Biot-number correction to the lumped time constant: metal heat spreader under a water jet

PROBLEM

A flat metal heat spreader carries a chip on one face. A water jet cools the other face. The chip is switched off, and the spreader cools towards the water temperature.

Model:
– Heat flows through the thickness alone (coordinate x). The chip face x = 0 is insulated; the wetted face is x = L.
– The conductivity k, the heat capacity per volume C = ρc, the heat transfer coefficient h and the water temperature are constant and positive.
– θ(x,t) is the local temperature minus the water temperature.

Data:
– thickness L = 3 mm
– assumed conductivity k = 400 W/(m K)
– assumed heat capacity per volume C = 3.4 × 10⁶ J/(m³ K)
– assumed heat transfer coefficient h = 4 × 10⁴ W/(m² K)
– at t = 0 the slowest mode alone is present, with θ(0,0) = 20 K

Find:
(a) the lumped time constant τ₀ and the Biot number Bi = hL/k;
(b) the slowest time constant τ to first order in Bi, with a bound on the error;
(c) the chip-face excess temperature at t = 1 s, from τ₀ and from τ.

SOLUTION

1. Lumped value

Take θ uniform across the plate. Energy balance per area:

CL dθ/dt = −hθ, so θ ∝ exp(−t/τ₀) with τ₀ = CL/h.

Numbers:

τ₀ = (3.4 × 10⁶ J/(m³ K)) (0.00300 m) / (4 × 10⁴ W/(m² K)) = 0.2550 s

Units: (J/(m² K)) / (W/(m² K)) = J/W = s.

Bi = (4 × 10⁴ W/(m² K)) (0.00300 m) / (400 W/(m K)) = 0.300

2. Modes of the plate

Equation and boundary conditions:

C ∂θ/∂t = k ∂²θ/∂x²
∂θ/∂x = 0 at x = 0
−k ∂θ/∂x = hθ at x = L

Put θ = X(x) exp(−st). Then kX″ = −sCX. Multiply by X*, integrate over the plate, and use both boundary conditions:

sC ∫|X|² dx = k ∫|X′|² dx + h|X(L)|²

The right side is positive for every nonzero X, so s is real and positive. Each mode decays.

Define λ = L√(sC/k) > 0. The condition at x = 0 selects X = cos(λx/L). The condition at x = L gives

(kλ/L) sin λ = h cos λ, that is λ tan λ = Bi.

The time constant of a mode is 1/s = CL²/(kλ²). The slowest mode has the smallest root λ.

Location of the roots:
– On 0 < λ < π/2, λ tan λ rises from 0 without limit. There is one root, λ₁.
– On π/2 < λ ≤ π, λ tan λ ≤ 0. There is no root.
– All further roots exceed π, so their time constants lie below CL²/(π²k) = 7.75 ms.

3. Ratio to the lumped value

From here λ means λ₁, and τ = CL²/(kλ²). Define r = τ/τ₀. Since τ₀ = CL²/(k Bi),

r = Bi/λ² = (tan λ)/λ.

On 0 < λ < π/2, tan λ > λ. Hence r > 1: the lumped value is too short for every Bi > 0.

4. Expansion in Bi

For |λ| < π the cotangent series reads

λ cot λ = 1 − 2 Σₙ ζ(2n)(λ/π)²ⁿ = 1 − λ²/3 − λ⁴/45 − …, n = 1, 2, 3, …

The left side is 1/r. Multiply by r and insert λ² = Bi/r:

1 = r − Bi/3 − Bi²/(45r) − …

r = 1 + Bi/3 + E, E = Bi²/(45r) + …

Bound on E:
– Every term of E is positive, so E > 0.
– ζ(2n) falls with n, so each term is less than (λ/π)² < 1/4 times the one before.
– The geometric series then gives E < (4/3) Bi²/(45r). With r > 1:

0 < E < 4Bi²/135

This holds for every Bi > 0. Therefore

τ = (ρcL/h) [1 + Bi/3 + O(Bi²)].

As Bi → 0, r → 1, and the first term of E gives the next coefficient: r = 1 + Bi/3 + Bi²/45 + O(Bi³).

Relative shortfall of the lumped value:
– referred to τ₀: (τ − τ₀)/τ₀ = Bi/3 + O(Bi²)
– referred to τ: (τ − τ₀)/τ = Bi/3 + O(Bi²)

The two references differ from second order on.

Compared with the full ratio r = τ/τ₀ from the root of λ tan λ = Bi, the first-order form 1 + Bi/3 is slightly low, while the lumped value stays at 1. All three are plotted against Bi, the only parameter on which r depends. At this plate's Bi = 0.300 the first-order line almost coincides with the full curve; the gap between them widens as Bi grows.

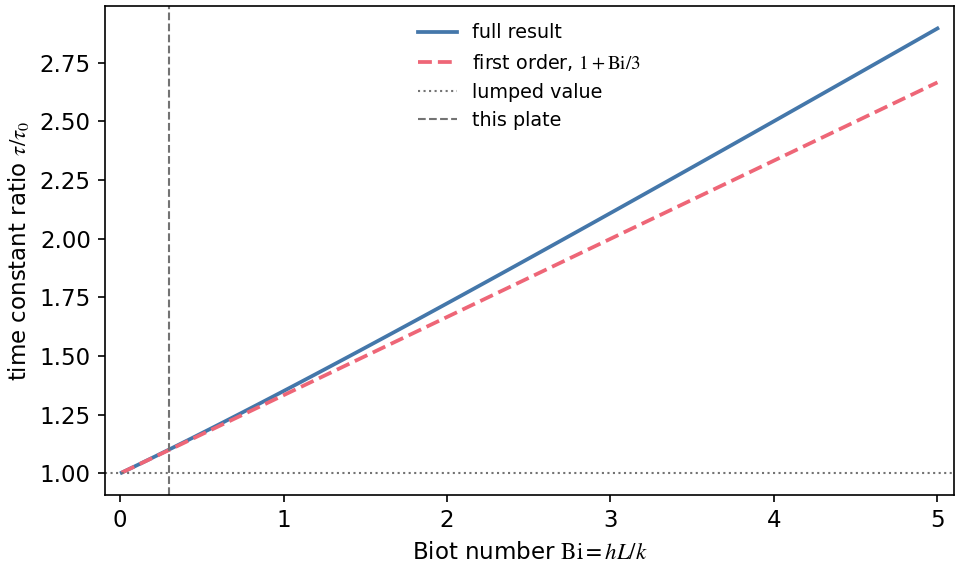

5. Reading the correction as a resistance

Write the first-order result as

τ ≈ CL [1/h + L/(3k)].

The bracket is a resistance times area: the surface term 1/h plus one third of the plate term L/k. The added time is CL²/(3k), which does not contain h.

Added time = (3.4 × 10⁶ J/(m³ K)) (0.00300 m)² / (3 × 400 W/(m K)) = 25.50 ms

6. Corrected time constant

First order:

τ ≈ 255.0 ms + 25.50 ms = 280.5 ms

The bound on E adds less than τ₀ · 4Bi²/135 = 0.68 ms. So τ lies between 280.5 ms and 281.2 ms.

Numerical root of λ tan λ = Bi:

λ₁ = 0.5218, r = 1.1019, τ = 281.0 ms

The lumped value is short by 10.2 % of τ₀, or 9.24 % of τ. The first-order estimate Bi/3 is 10 %.

7. Check by energy balance

Integrate the heat equation over the thickness. With ⟨θ⟩ the mean over the plate,

CL d⟨θ⟩/dt = −hθ(L,t).

In a single mode d⟨θ⟩/dt = −⟨θ⟩/τ, so

τ/τ₀ = ⟨θ⟩/θ(L,t) = [(sin λ)/λ]/cos λ = (tan λ)/λ.

This repeats step 3 and gives the cause. The wetted face is cooler than the mean, so the plate loses heat more slowly than a uniform plate with the same stored energy. Here θ(L,t)/θ(0,t) = cos λ₁ = 0.867.

8. Chip-face temperature

In one mode the profile keeps its shape, so θ(0,t) = θ(0,0) exp(−t/τ). At t = 1 s:

– with τ₀: θ = 0.396 K
– with the first-order τ: θ = 0.566 K
– with τ from the root: θ = 0.569 K

The ratio of the root result to the lumped result is

exp[(t/τ₀)(1 − τ₀/τ)] = 1.44.

Its logarithm grows in proportion to t. A fixed relative error in the time constant thus becomes a growing relative error in the temperature.

ANSWER

(a) τ₀ = 255.0 ms, Bi = 0.300.
(b) τ ≈ τ₀(1 + Bi/3) = 280.5 ms, low by less than 0.68 ms.
(c) θ(0,t) = 0.396 K from τ₀, 0.566 K from the first-order τ.

These values belong to the model plate with the assumed k, C and h.